## Waiting times between photocounts from an atom driven at saturation

### Problem

A Cs atom driven on its D2 line is modelled as a closed two-level system at rest, with ground state $|g\rangle$, excited state $|e\rangle$ and an assumed population decay rate $\gamma$ given by $\gamma/2\pi$ = 5 MHz. All numerical results belong to this model. A resonant laser of constant amplitude drives the atom with Rabi frequency $\Omega$. In the rotating frame, with the rotating-wave and Markov approximations,

$$\dot\rho=-\frac{i}{\hbar}\left(H\rho-\rho H^\dagger\right)+\gamma\,\sigma\rho\,\sigma^\dagger,\qquad H=\frac{\hbar\Omega}{2}\left(\sigma+\sigma^\dagger\right)-\frac{i\hbar\gamma}{2}\,\sigma^\dagger\sigma ,$$

where $\sigma=|g\rangle\langle e|$. The term $\gamma\sigma\rho\sigma^\dagger$ describes the emission of a photon, and the non-Hermitian $H$ generates the evolution between emissions. The drive is set to saturation, defined by $s\equiv2\Omega^2/\gamma^2=1$.

A detector registers each emitted photon independently with probability $\eta$. It has no dead time and no background counts. The atom has reached its steady state and emits at the mean rate $I$, so the count rate is $R=\eta I$. Given a count at time zero, $w(\tau)\,d\tau$ is the probability that the *next* count falls between $\tau$ and $\tau+d\tau$. The probability that a window of length $\tau$, opened independently of the counts, contains no count is $P_0(\tau)$.

**(a)** Express $w$ through $P_0$.

**(b)** Relate $w$ to the intensity correlation function $g^{(2)}$.

**(c)** For $\eta=1$, find $w$, the most probable waiting time and the first zero of $w$ at $\tau>0$.

**(d)** Find $g^{(2)}$, and the mean and variance of the waiting time for any $\eta$.

**(e)** For $\eta=1$ and for an assumed efficiency $\eta$ = 0.1, evaluate the mean and the standard deviation of the waiting time, the probability of a wait shorter than $T$ = 50 ns, and $P_0(1/R)$. Compare with Poisson counts of the same rate.

### Solution

**(a) Stationary counting.** Extend the window $[0,\tau]$ backwards by $d\tau$. By stationarity the longer window is empty with probability $P_0(\tau+d\tau)$. The difference $P_0(\tau)-P_0(\tau+d\tau)$ is the probability of a count in $[-d\tau,0]$ followed by none in $[0,\tau]$. Counts arrive one at a time, so to first order in $d\tau$ this is $R\,d\tau$ times the probability of a wait longer than $\tau$:

$$-P_0'(\tau)=R\int_\tau^\infty w(t)\,dt,\qquad w(\tau)=\frac{P_0''(\tau)}{R}. \tag{1}$$

Integrating twice with $P_0(0)=1$ and $P_0'(0)=-R$ gives

$$P_0(\tau)=1-R\tau+R\int_0^\tau(\tau-t)\,w(t)\,dt. \tag{2}$$

For Poisson counts $P_0=e^{-R\tau}$, and (1) gives $w=Re^{-R\tau}$, whose mean and standard deviation both equal $1/R$.

**(b) The renewal relation.** Since $\sigma\rho\sigma^\dagger=\rho_{ee}|g\rangle\langle g|$, each count leaves the atom in $|g\rangle$, whatever its earlier state. The drive is constant, so successive intervals are independent and identically distributed: the counts form a renewal process.

Let $G(\tau)=\gamma\rho_{ee}(\tau)$ be the emission rate of an atom that starts in $|g\rangle$ and evolves under the full master equation. The joint rate of counts at $0$ and $\tau$, with any number of counts between them, is $R\,\eta G(\tau)$. Dividing by $R^2$ defines $g^{(2)}$, so that

$$G(\tau)=I\,g^{(2)}(\tau).$$

A count at $\tau$ is either the first after time zero, or it follows a first count at some $t<\tau$, which restarted the atom in $|g\rangle$. Therefore

$$\eta G(\tau)=w(\tau)+\int_0^\tau w(t)\,\eta G(\tau-t)\,dt .$$

The Laplace transform $\tilde f(p)=\int_0^\infty e^{-p\tau}f(\tau)\,d\tau$ turns the convolution into a product, and

$$\tilde w(p)=\frac{\eta\tilde G(p)}{1+\eta\tilde G(p)}. \tag{3}$$

Both $w$ and $G$ have the unit s⁻¹, so their transforms are pure numbers.

**(c) Unit efficiency.** For $\eta=1$, no count means no emission. After a count the unnormalised state $c_g|g\rangle+c_e|e\rangle$ evolves under $H$:

$$\dot c_g=-\frac{i\Omega}{2}c_e,\qquad \dot c_e=-\frac{i\Omega}{2}c_g-\frac{\gamma}{2}c_e,\qquad c_g(0)=1,\quad c_e(0)=0 .$$

Eliminating $c_g$ gives $\ddot c_e+\tfrac12\gamma\dot c_e+\tfrac14\Omega^2c_e=0$ with $\dot c_e(0)=-i\Omega/2$. The solution is

$$c_e(\tau)=-i\,\frac{\Omega}{\mu}\,e^{-\gamma\tau/4}\sin\frac{\mu\tau}{2},\qquad \mu=\sqrt{\Omega^2-\frac{\gamma^2}{4}} .$$

For $\Omega<\gamma/2$ the same expression holds with imaginary $\mu$, and for $\Omega=\gamma/2$ as the limit $\mu\to0$. The squared norm of the state is the probability of no emission so far, and it decreases at the rate $\gamma|c_e|^2$. This rate is the waiting-time density, written $w_1$ for $\eta=1$:

$$w_1(\tau)=\gamma\left(\frac{\Omega}{\mu}\right)^2e^{-\gamma\tau/2}\sin^2\frac{\mu\tau}{2}. \tag{4}$$

At saturation $\Omega=\gamma/\sqrt2$ and $\mu=\gamma/2$. With $\gamma$ = 3.14 × 10⁷ s⁻¹, this gives $\Omega/2\pi$ = 3.54 MHz and $\mu/2\pi$ = 2.50 MHz. In terms of $u=\gamma\tau$,

$$w_1=\gamma\,e^{-u/2}\left(1-\cos\frac u2\right). \tag{5}$$

The derivative vanishes where $\sin(u/2)+\cos(u/2)=1$. The first and highest maximum lies at $\tau=\pi/\gamma$ = 100 ns, where $w_1=\gamma e^{-\pi/2}$ = 6.53 × 10⁶ s⁻¹. The first zero at $\tau>0$ lies at $2\pi/\mu=4\pi/\gamma$ = 400 ns. At that time $c_e=0$: an atom that has not yet emitted is back in $|g\rangle$.

**(d) Arbitrary efficiency.** Writing $\sin^2(\mu\tau/2)=(1-\cos\mu\tau)/2$ in (4) and transforming gives

$$\tilde w_1(p)=\frac{\gamma\Omega^2}{(2p+\gamma)(p^2+\gamma p+\Omega^2)} .$$

The function $G$ does not depend on the detector, so (3) can be solved for it at $\eta=1$:

$$\tilde G(p)=\frac{\tilde w_1}{1-\tilde w_1}=\frac{\gamma\Omega^2}{p\,(2p^2+3\gamma p+\gamma^2+2\Omega^2)}. \tag{6}$$

The residue at $p=0$ is the steady emission rate,

$$I=\frac{\gamma\Omega^2}{\gamma^2+2\Omega^2}=\frac{\gamma}{2}\,\frac{s}{1+s},$$

which at saturation is $\gamma/4$ = 7.85 × 10⁶ s⁻¹. The other two poles lie at $p=-3\gamma/4\pm i\kappa$, with $\kappa=\sqrt{\Omega^2-\gamma^2/16}$. Inversion yields

$$g^{(2)}(\tau)=1-e^{-3\gamma\tau/4}\left(\cos\kappa\tau+\frac{3\gamma}{4\kappa}\sin\kappa\tau\right),$$

with $\kappa/2\pi$ = 3.31 MHz at saturation. Inserting (6) into (3) gives the waiting-time distribution for any efficiency:

$$\tilde w(p)=\frac{\eta\gamma\Omega^2}{2p^3+3\gamma p^2+(\gamma^2+2\Omega^2)\,p+\eta\gamma\Omega^2}. \tag{7}$$

Its reciprocal is $1+p/R+3p^2/(\eta\Omega^2)+O(p^3)$. Comparison with the moment expansion $\tilde w=1-p\langle\tau\rangle+\tfrac12p^2\langle\tau^2\rangle+O(p^3)$ gives the mean and the standard deviation $\Delta\tau$:

$$\langle\tau\rangle=\frac1R,\qquad \frac{(\Delta\tau)^2}{\langle\tau\rangle^2}=1-\frac{3\eta s}{(1+s)^2}. \tag{8}$$

Because $(1+s)^2-4s=(1-s)^2\ge0$, the relative variance is smallest at saturation, where it equals $1-3\eta/4$.

**(e) Distributions and numbers at saturation.** For $\eta=1$, inserting (5) into (2) with $R=\gamma/4$ gives

$$P_0=e^{-u/2}\left(1+\frac12\sin\frac u2\right).$$

For general $\eta$, put $\Omega^2=\gamma^2/2$ and $y=p/\gamma+1/2$ in (7):

$$\tilde w=\frac{\eta}{4y^3+y-(1-\eta)} .$$

The cubic increases monotonically with real $y$, so it has one real root $y_0$, which lies in $0\le y_0<1/2$ for $0<\eta\le1$. The other roots are $-y_0/2\pm i\nu$, with $\nu=\tfrac12\sqrt{1+3y_0^2}$. Summing the three residues gives

$$w=\frac{\eta\gamma\,e^{-u/2}}{1+12y_0^2}\left[e^{y_0u}-e^{-y_0u/2}\left(\cos\nu u+\frac{3y_0}{2\nu}\sin\nu u\right)\right]. \tag{9}$$

For $\eta=1$ one has $y_0=0$, and (9) reduces to (5). For $\eta$ = 0.1 the roots are fixed by $y_0$ = 0.4740 and $\nu$ = 0.6469. At long times the first term of (9) dominates and decays at the rate $(1/2-y_0)\gamma$ = 8.17 × 10⁵ s⁻¹.

The moments in the table follow from (8). The probability of a short wait is the integral of (5) or (9) up to $\gamma T$ = 1.57, and $P_0(1/R)$ follows from (2).

| Quantity | $\eta=1$ | $\eta$ = 0.1 |
|---|---|---|
| Count rate $R$ (s⁻¹) | 7.85 × 10⁶ | 7.85 × 10⁵ |
| Mean wait $\langle\tau\rangle$ (ns) | 127 | 1273 |
| Standard deviation $\Delta\tau$ (ns) | 64 | 1225 |
| $\Delta\tau/\langle\tau\rangle$ | 0.500 | 0.962 |
| Probability of $\tau<T$ | 0.0881 | 0.00887 |
| The same for Poisson counts, $1-e^{-RT}$ | 0.325 | 0.0385 |
| $P_0(1/R)$ | 0.197 | 0.354 |
| The same for Poisson counts, $e^{-1}$ | 0.368 | 0.368 |

At unit efficiency the relative spread of the intervals is half the Poisson value, and an empty window of length $1/R$ is less likely than for Poisson counts. At the lower efficiency both quantities move towards their Poisson values.

The probability of a wait shorter than $T$ stays below one third of the Poisson value at both efficiencies. The suppression of short waits follows from (7): at large $p$, $\tilde w\to\eta\gamma\Omega^2/(2p^3)$, so that for $\tau\to0$

$$\frac{w(\tau)}{R}\simeq\frac{1+s}{4}\,(\gamma\tau)^2 .$$

This leading term is independent of $\eta$ and vanishes at $\tau=0$, where Poisson counts have $w/R=1$.

The plot below shows $w/R$ against $\gamma\tau$ at saturation for $\eta=1$ and $\eta$ = 0.1, together with $g^{(2)}$ and the Poisson result $e^{-R\tau}$ for each count rate. Both distributions rise from zero along the same parabola and lie well below their Poisson curves up to the marked value $\gamma T$ = 1.57. For $\eta=1$ the distribution peaks at $\gamma\tau=\pi$ and vanishes at $\gamma\tau=4\pi$, whereas at the lower efficiency it follows $g^{(2)}$ for longer and then decays slowly.

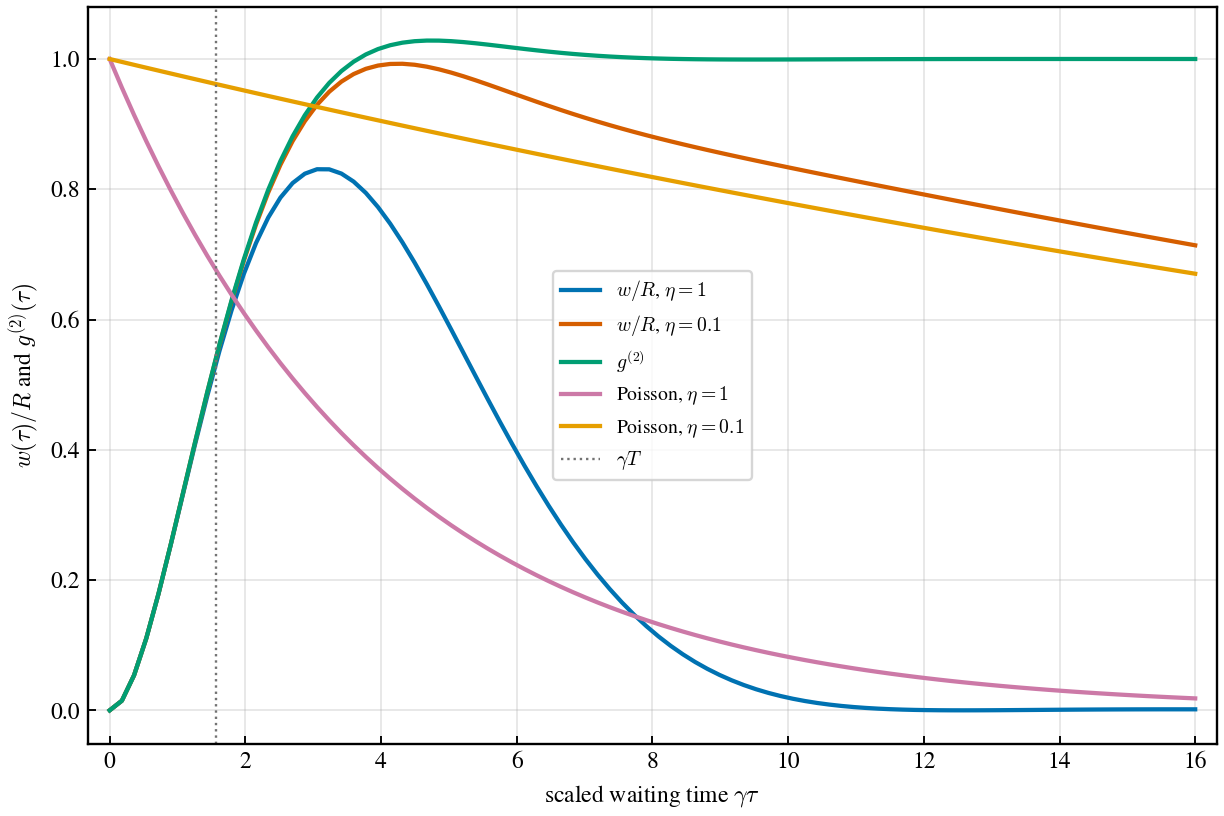

